A silicon wafer sits in steam while its furnace warms steadily from 900 to 1100 °C, and a layer of oxide grows on it. To compute the thickness, chop the 40 minutes into steps, pretend that each step stays at its midpoint temperature, and solve the growth exactly for that fixed temperature. The figure compares this with an accurate solution of the same growth model, using rough typical constants.

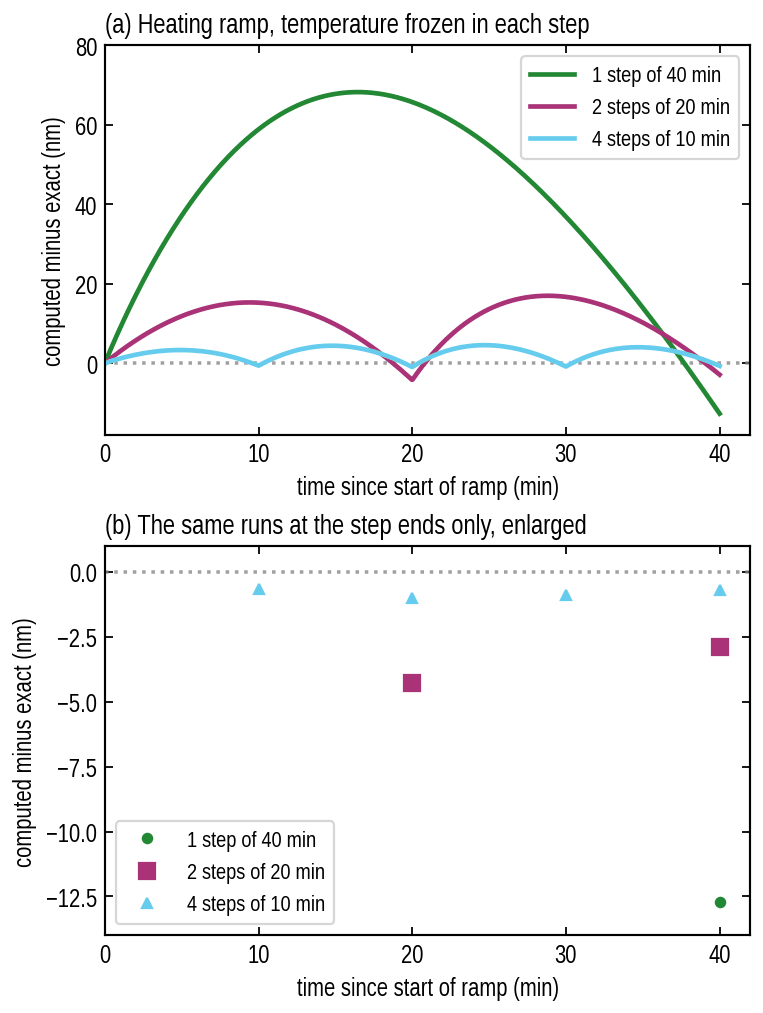

Each arch in (a) is one step. Early in a step the pretend furnace is too hot, so the computed oxide pulls ahead; later it is too cool, and the lead melts away. Look at where the green arch peaks: before its midpoint at 20 minutes. When the two temperatures match, the computed oxide is still thicker, and thicker oxide grows more slowly, so its lead is already shrinking.

The thickness is therefore best read where steps end. In (b), compare the last square with the last triangle. Halving the step has removed about three quarters of the error, so the gap between the two results, 2.2 nm, is three times what remains. Add a third of that gap to the finer result and the error almost vanishes. The gap can be found without knowing the exact answer.